HERTZ SPOT AND BEARING AREA OF A PAD ASPERITY

Statement. An axisymmetric parabolic asperity of tip radius R, pressed elastically through an approach δ against a flat wafer, touches it over the area

A = πRδ.

The wafer plane, moved by δ through the undeformed asperity, cuts out the bearing area

B = 2πRδ.

Hence A = B/2 at equal δ, whatever the elastic moduli.

Premises and conventions. Both solids are isotropic and linearly elastic, slopes are small, and each solid responds near the spot as a half-space. The contact has neither friction nor adhesion. The distance from the asperity axis is r, and the undeformed gap at first touch is r²/(2R). The approach δ is the distance by which remote points of the two solids move together after first touch. Areas are plan areas in the wafer plane. With Young's modulus E and Poisson ratio ν, each solid has the plane-strain modulus M = E/(1 − ν²), and the pair has the contact modulus E* given by 1/E* = 1/M₁ + 1/M₂.

PROBLEM 1. THE CUT

Find the bearing area B of one asperity at approach δ.

Solution. B = 2πRδ.

Proof. The undeformed shapes overlap where r²/(2R) < δ. This is a disc of radius b with b² = 2Rδ, and its area is πb² = 2πRδ.

PROBLEM 2. THE DENT UNDER A HERTZ PRESSURE

The pressure p(r) = p₀√(1 − r²/a²) acts on both surfaces over the disc r ≤ a. Find the sum w(r) of the two inward surface displacements, inside and outside the disc.

Solution.

Inside, r ≤ a: w = πp₀(2a² − r²)/(4aE*).

Outside, r > a: w = p₀[(2a² − r²) arcsin(a/r) + a√(r² − a²)]/(2aE*).

Proof. By Boussinesq's law, a normal point force P displaces the surface of a half-space by P/(πMs) at distance s. The two solids together give P/(πE*s). Take polar coordinates s, φ about the point where w is wanted, with φ measured from the line through the disc centre. The area element s ds dφ cancels the factor 1/s, so w is 1/(πE*) times the integral over φ of the pressure integrated along straight chords.

A chord in direction φ passes the centre at distance r|sin φ|. Its half-length c obeys c² = a² − r² sin²φ. At distance t from the chord's midpoint the pressure is (p₀/a)√(c² − t²), and its integral from t = −c to c is πp₀c²/(2a), by the area of a half-disc. Therefore

w = [p₀/(2aE*)] ∫ (a² − r² sin²φ) dφ.

For a point inside, directions from 0 to π count each full chord once. The integral is π(2a² − r²)/2, which gives the first formula.

For a point outside, the chords that meet the disc have |φ| < φ₀ = arcsin(a/r). The integral is (2a² − r²)φ₀ + r² sin φ₀ cos φ₀. Since r² sin φ₀ cos φ₀ = a√(r² − a²), the second formula follows.

PROBLEM 3. THE SPOT

Find a and p₀ for which this pressure makes the parabolic asperity conform to the wafer.

Solution. a² = Rδ and p₀ = 2aE*/(πR), so that A = πa² = πRδ = B/2.

Proof. The surfaces touch at r ≤ a if the displacements remove the overlap exactly:

w(r) = δ − r²/(2R).

Compare this with the inside formula of Problem 2. The terms in r² give πp₀/(4aE*) = 1/(2R), hence p₀ = 2aE*/(πR). The constant terms give δ = πp₀a/(2E*) = a²/R.

The factor 1/2 can be read at the rim of the spot. There w(a) = δ/2, half its central value. The spot is therefore the section of the undeformed asperity at depth δ/2, whereas the bearing area is its section at depth δ.

PROBLEM 4. THE RING THAT DOES NOT TOUCH

Show that the surfaces are apart everywhere outside the spot, and find their gap at the rim r = b of the bearing area.

Solution. For r > a the gap is

g(r) = [(r² − 2a²) arccos(a/r) + a√(r² − a²)]/(πR) > 0,

and g(b) = δ/π.

Proof. The gap is g = r²/(2R) − δ + w. Insert the outside formula with p₀ = 2aE*/(πR) and δ = a²/R, then use arcsin(a/r) = π/2 − arccos(a/r). This gives the stated form, with g(a) = 0. Its derivative is

dg/dr = [2r arccos(a/r) + 2a√(r² − a²)/r]/(πR),

which is positive for r > a, so g is positive there. At the bearing rim b² = 2Rδ = 2a². The first term of g vanishes and the second gives a²/(πR) = δ/π.

The pressure is nonnegative inside the spot, the gap is zero there, and outside the pressure is zero and the gap positive. These are the conditions of frictionless unilateral contact. By the uniqueness theorem for that linear elastic problem, the solution found is the one belonging to δ. The ring a < r < b, whose area is πRδ, belongs to the bearing area but carries no load.

Between the rims of the spot and of the bearing area, the loaded surfaces are already apart where the undeformed shapes still overlap. The curves show the gap in units of δ against r/a, with the displacement w (elastic contact) and without it (undeformed shapes); negative values mean overlap. In these units they are the same for every R, δ and E*.

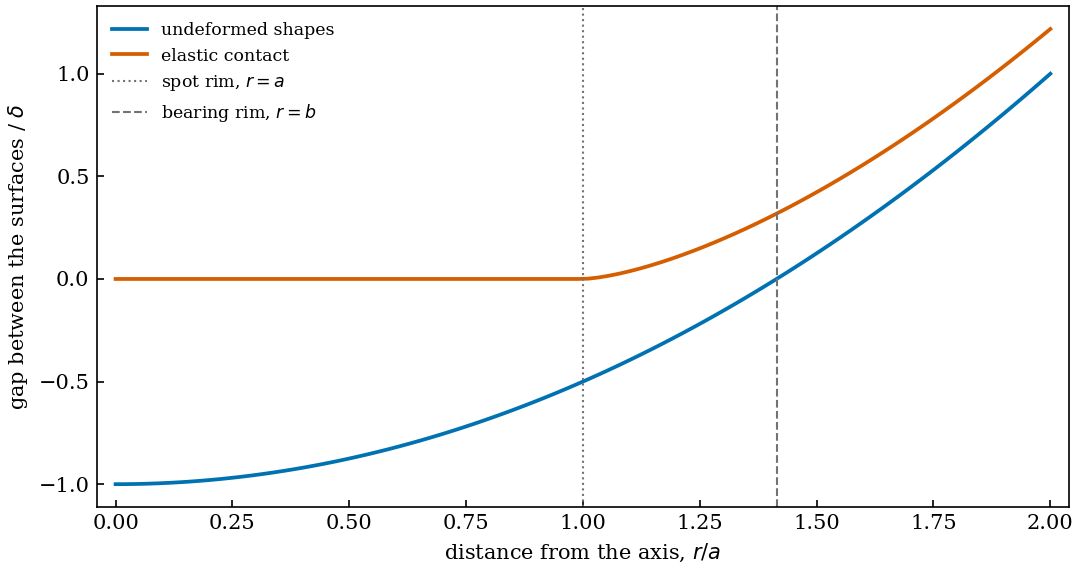

PROBLEM 5. LOAD, AND MANY ASPERITIES

(a) Find the load F on one asperity. (b) Compare the contact area with the bearing area for a pad with summits of different heights zᵢ and tip radii Rᵢ.

Solution. (a) F = (4/3)E*√R δ^(3/2), or δ = [9F²/(16E*²R)]^(1/3). (b) The total contact area is half the total bearing area at the same wafer position.

Proof. (a) Integrating p over the disc gives F = (2/3)πa²p₀ = 4E*a³/(3R). Inserting a = √(Rδ) gives the stated load, and solving for δ gives the second form.

(b) Let the undeformed wafer plane stand at height d above the pad's reference plane. Assume that the caps cut by this plane are separate and parabolic, and that no asperity's load displaces another asperity. Each summit with zᵢ > d then has δᵢ = zᵢ − d. Summing over these summits,

contact area = π Σ Rᵢ(zᵢ − d),
bearing area = 2π Σ Rᵢ(zᵢ − d).

The ratio is 1/2 for any set of heights and radii. Under these premises a bearing-area curve, read at height d, overestimates the elastic contact area by a factor of 2.

PROBLEM 6. A WATER-SOFTENED ASPERITY ON BARE SILICON

One pad asperity carries a load of 0.2 mN on a bare silicon wafer. Its assumed tip radius is 30 µm and its assumed Poisson ratio is 0.4. Water is modelled as lowering its Young's modulus from an assumed 0.3 GPa to an assumed 0.1 GPa, with radius and Poisson ratio unchanged. Find the contact and bearing areas, dry and wet, and the wafer's share of the approach.

Solution. In this model:

Quantity | dry | wet
Approach δ (µm) | 0.181 | 0.376
Contact area A (µm²) | 17.0 | 35.4
Bearing area B (µm²) | 34.1 | 70.8
Mean pressure F/A (MPa) | 11.7 | 5.65

Softening enlarges both areas by the same factor, 2.08, and leaves A/B = 1/2.

Proof. The wafer is modelled as an isotropic solid with the Voigt-averaged bulk and shear moduli

κ = (C₁₁ + 2C₁₂)/3,
G = (C₁₁ − C₁₂ + 3C₄₄)/5.

The compiled values C₁₁ = 165.64 GPa, C₁₂ = 63.94 GPa and C₄₄ = 79.51 GPa (Oses 2018) give κ = 97.8 GPa and G = 68.0 GPa. Inserting E = 9κG/(3κ + G) and ν = (3κ − 2G)/(6κ + 2G) into M = E/(1 − ν²) gives

M(Si) = 4G(3κ + G)/(3κ + 4G) = 174 GPa.

The wet asperity has M = 0.119 GPa, and the pair has E* = 0.119 GPa. Problem 5 then gives δ from the load, and Problems 1 and 3 give B and A. The dry column follows in the same way from the dry modulus.

Both solids carry the same pressure, so each takes a share of δ proportional to 1/M. The wafer's share in the wet contact is E*/M(Si) = 0.0684 %, or 0.257 nm. The asperity takes the rest.

At fixed load δ varies as E*^(−2/3), and A and B are both proportional to δ. This is why softening changes both areas by one factor. Dividing the load by the bearing area instead of the contact area would give 2.82 MPa for the wet asperity, half its mean contact pressure.